\section*{Gibbs--Thomson law for a two-dimensional island: a wrong attempt and its repair}

My first calculation below is wrong: it applies the ideal-gas exponential to a dense, interacting adatom gas. It ends in Eq.~\eqref{wrong}, which has to be replaced by Eq.~\eqref{mended}.

\subsection*{Model}

I model a monolayer island on the (111) terrace of an fcc contact metal, of the kind Ag on Ag(111). All material parameters are assumed, so the numbers belong to the model and not to silver.

The terrace has one adsorption site per area $s$. The island is a separate, bonded phase: a compact, incompressible disc of radius $R$ with $N=\pi R^2/s$ atoms and a free energy $f_i$ per atom. Its edge has an isotropic line tension $g>0$, independent of $R$ and of the gas, and I treat $N$ as continuous. The remaining sites carry a uniform adatom gas of density $n$ and coverage $\theta=ns$. I define this gas by the mean-field free energy per site
\begin{equation}
f(\theta)=kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]+\tfrac12 w\theta^2 ,
\label{f}
\end{equation}
where $k$ is Boltzmann's constant and $w<0$ means lateral attraction. Its chemical potential is $\mu=f'(\theta)$, and $p=\mu\theta-f$ is its two-dimensional pressure multiplied by $s$. The subscript $\infty$ marks coexistence with a straight edge. I abbreviate
\begin{equation}
u=\frac{w}{kT},\qquad x=\frac{gs}{kTR},\qquad h(\theta)=\theta-\tfrac12\theta^2 ,
\end{equation}
and require $u>-4$, so that $f''=kT/[\theta(1-\theta)]+w$ is positive at every coverage.

I assume $s=0.07$~nm$^2$, $g=0.5$~eV/nm, $w=-0.2$~eV and $\theta_\infty=0.1$; the choice of $\theta_\infty$ fixes $f_i$. At $T=600$~K and $R=2$~nm this gives $u=-3.87$, $x=0.338$ and $gs/R=17.5$~meV.

\subsection*{The attempt (wrong)}

The island displaces gas, of grand potential $-p$ per site, from $N$ sites. Forming it at fixed $\mu$ therefore costs
\begin{equation}
\Delta\Omega=\frac{\pi R^2}{s}\,(f_i-\mu+p)+2\pi Rg .
\end{equation}
Coexistence at a straight edge requires the area term to vanish, so $f_i=\mu_\infty-p_\infty$. Hence
\begin{equation}
\Delta\Omega=-\frac{\pi R^2}{s}\,D+2\pi Rg,\qquad
D=(\mu-\mu_\infty)-(p-p_\infty).
\label{omega}
\end{equation}
Setting $\partial\Delta\Omega/\partial R=0$ gives the equilibrium condition
\begin{equation}
D=\frac{gs}{R}.
\label{balance}
\end{equation}
Now I write $\mu=kT\ln\theta$ for the gas and drop its pressure:
\begin{equation}
D=kT\ln\frac{\theta}{\theta_\infty}\qquad\text{(wrong)}.
\label{faulty}
\end{equation}
Equation~\eqref{balance} then yields the ideal-gas coverage
\begin{equation}
\theta_{\rm id}=\theta_\infty e^{x}\qquad\text{(wrong for this gas)},
\label{wrong}
\end{equation}
and I obtain the wrong answer $\theta_{\rm id}=0.140$.

\subsection*{The symptom}

In equilibrium, moving an atom from the gas to the island must leave the total free energy unchanged to first order. I check this directly from Eq.~\eqref{f}, on a closed terrace with $M$ sites and $N_t$ atoms:
\begin{equation}
F(N)=Nf_i+2g\sqrt{\pi sN}+(M-N)f(\theta),\qquad
\theta=\frac{N_t-N}{M-N}.
\end{equation}
Since $d\theta/dN=-(1-\theta)/(M-N)$, the derivative is
\begin{equation}
\frac{dF}{dN}=f_i+\frac{gs}{R}-f-(1-\theta)f'
=f_i+\frac{gs}{R}-kT\ln\theta-w\,h(\theta).
\end{equation}
It vanishes at a straight edge when $f_i=kT\ln\theta_\infty+w\,h(\theta_\infty)$. On inserting $\theta_{\rm id}$, the logarithms cancel $gs/R$ and I am left with the residual
\begin{equation}
\delta=\left.\frac{dF}{dN}\right|_{\theta_{\rm id}}
=-w\left[h(\theta_{\rm id})-h(\theta_\infty)\right].
\label{residual}
\end{equation}
It should be zero, but it is $7.09$~meV per atom, or $40.5$\,\% of the curvature term $gs/R$ that I set out to balance. The residual is positive, so $F$ falls when atoms leave: my supposed equilibrium island shrinks.

A larger island does not remove the discrepancy. For small $x$ I have $\theta_{\rm id}-\theta_\infty=\theta_\infty x+O(x^2)$ and $h'=1-\theta$, so
\begin{equation}
\lim_{R\to\infty}\frac{\delta}{gs/R}=-u\,\theta_\infty(1-\theta_\infty)=0.348.
\end{equation}
The residual is proportional to $w$, which points to my treatment of the gas.

\subsection*{The faulty line}

Equations~\eqref{omega} and \eqref{balance} use no equation of state, so they stand. The faulty line is Eq.~\eqref{faulty}. From Eq.~\eqref{f}, the gas actually has
\begin{align}
\mu&=kT\ln\theta-kT\ln(1-\theta)+w\theta, \label{mu}\\
p&=-kT\ln(1-\theta)+\tfrac12 w\theta^2. \label{p}
\end{align}
I kept the first term of $\mu$ and discarded everything else. The two terms in $\ln(1-\theta)$ cancel in $\mu-p$, so in this model site exclusion by itself leaves the exponential intact. The interaction terms do not cancel: they leave $w\,h(\theta)$, whose change is the residual of Eq.~\eqref{residual} with the opposite sign. Correcting $\mu$ while still dropping $p$ would leave a spurious $-kT\ln(1-\theta)$, so I must restore both together.

\subsection*{The mended derivation}

Equations~\eqref{mu} and \eqref{p} give
\begin{equation}
D(\theta)=kT\ln\frac{\theta}{\theta_\infty}+w\left[h(\theta)-h(\theta_\infty)\right].
\label{D}
\end{equation}
With this $D$, Eq.~\eqref{balance} becomes an implicit equation for the coverage:
\begin{equation}
\boxed{\;\theta=\theta_\infty\exp\left[\frac{gs}{kTR}
-u\,(\theta-\theta_\infty)\left(1-\frac{\theta+\theta_\infty}{2}\right)\right].\;}
\label{mended}
\end{equation}
Because $\theta(1-\theta)\le 1/4$ and $u>-4$, the slope
\begin{equation}
\frac{dD}{d\theta}=\frac{kT}{\theta}\left[1+u\,\theta(1-\theta)\right]
\label{slope}
\end{equation}
is positive. There is thus a single root between $\theta_\infty$ and 1, provided that $gs/R<D(1)$, that is
\begin{equation}
R>R_{\min}=\frac{gs/kT}{-\ln\theta_\infty+\tfrac12u(1-\theta_\infty)^2}.
\end{equation}
My parameters give $R_{\min}=0.920$~nm, which is below the chosen radius.

Since $0<h'<1$ and $0<h<1/2$, Eq.~\eqref{mended} implies
\begin{equation}
\left|\ln\frac{\theta}{\theta_{\rm id}}\right|\le |u|\,(\theta-\theta_\infty),
\qquad \theta\le\theta_\infty e^{x+|u|/2}.
\end{equation}
As $\theta_\infty\to0$ at fixed $x$ and $u$, the ratio $\theta/\theta_{\rm id}$ therefore tends to 1, and I recover the Gibbs--Thomson law of a dilute gas,
\begin{equation}
n(R)=n(\infty)\exp\left(\frac{gs}{kTR}\right).
\end{equation}

At fixed $\mu$, both $p$ and $D$ are fixed, and at the stationary point Eq.~\eqref{omega} gives
\begin{equation}
\frac{\partial^2\Delta\Omega}{\partial R^2}=-\frac{2\pi g}{R}<0,
\qquad \Delta\Omega=\pi gR .
\end{equation}
The equilibrium is a maximum, so it is unstable at fixed chemical potential for the dense gas as well as the dilute one. An island larger than the critical radius $gs/D$ lowers $\Delta\Omega$ by growing, and a smaller one by shrinking. At the wrong coverage $\theta_{\rm id}$, Eq.~\eqref{D} puts the critical radius at $3.36$~nm. My island of $2$~nm was subcritical, in agreement with the sign of $\delta$.

\subsection*{Size of the error}

Solving Eq.~\eqref{mended} gives $\theta=0.187$ in place of $0.140$. The effect of curvature is the excess $\theta-\theta_\infty$, so I measure the error by
\begin{equation}
\varepsilon=\frac{\theta_{\rm id}-\theta_\infty}{\theta-\theta_\infty}-1 .
\end{equation}
For large $R$, Eq.~\eqref{slope} gives $\theta-\theta_\infty=\theta_\infty x/[1+u\theta_\infty(1-\theta_\infty)]+O(x^2)$, and therefore
\begin{equation}
\varepsilon_\infty=\lim_{R\to\infty}\varepsilon=u\,\theta_\infty(1-\theta_\infty).
\end{equation}
In the table I keep $T$, $g$ and $s$, and add a larger radius, an assumed repulsive $w$ and two lower assumed values of $\theta_\infty$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\theta_\infty$ & $w$ (eV) & $R$ (nm) & $\theta_{\rm id}/\theta_\infty$ & $\theta/\theta_\infty$ & $\varepsilon$ (\%) & $\varepsilon_\infty$ (\%)\\
\hline
$0.1$ & $-0.2$ & $2$ & $1.403$ & $1.873$ & $-53.9$ & $-34.8$\\
$0.1$ & $-0.2$ & $20$ & $1.034$ & $1.054$ & $-36.2$ & $-34.8$\\
$0.1$ & $0.2$ & $2$ & $1.403$ & $1.276$ & $45.9$ & $34.8$\\
$0.01$ & $-0.2$ & $2$ & $1.403$ & $1.426$ & $-5.40$ & $-3.83$\\
$0.001$ & $-0.2$ & $2$ & $1.403$ & $1.405$ & $-0.542$ & $-0.386$\\
\hline
\end{tabular}
\end{center}

Since $h$ increases with $\theta$, the ideal exponential underestimates the coverage for attraction and overestimates it for repulsion. In my original case it misses more than half of the excess, whereas in the most dilute case it misses less than one percent.

Does the ideal exponential give the right excess once the island is large? I plot the relative excess $(\theta-\theta_\infty)/\theta_\infty$ against $R$ at $\theta_\infty=0.1$ and $T=600$~K, from Eq.~\eqref{wrong} and from Eq.~\eqref{mended} with $w=-0.2$~eV and $w=0.2$~eV. All three excesses fall as the island grows, but on the logarithmic axes the curves become parallel instead of merging: the ideal excess remains too small for attraction and too large for repulsion, by 34.8\,\% in the limit.

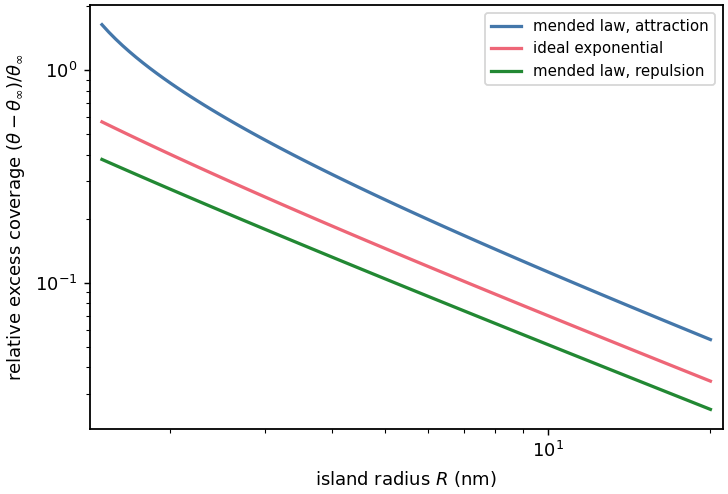

The error also passes into a line tension inferred from the coverage. Inverting Eq.~\eqref{wrong} with the correct coverage of the first row returns
\begin{equation}
g_{\rm app}=\frac{kTR}{s}\ln\frac{\theta}{\theta_\infty}=0.927\ \text{eV/nm},
\end{equation}
which is $1.85$ times the line tension of the model.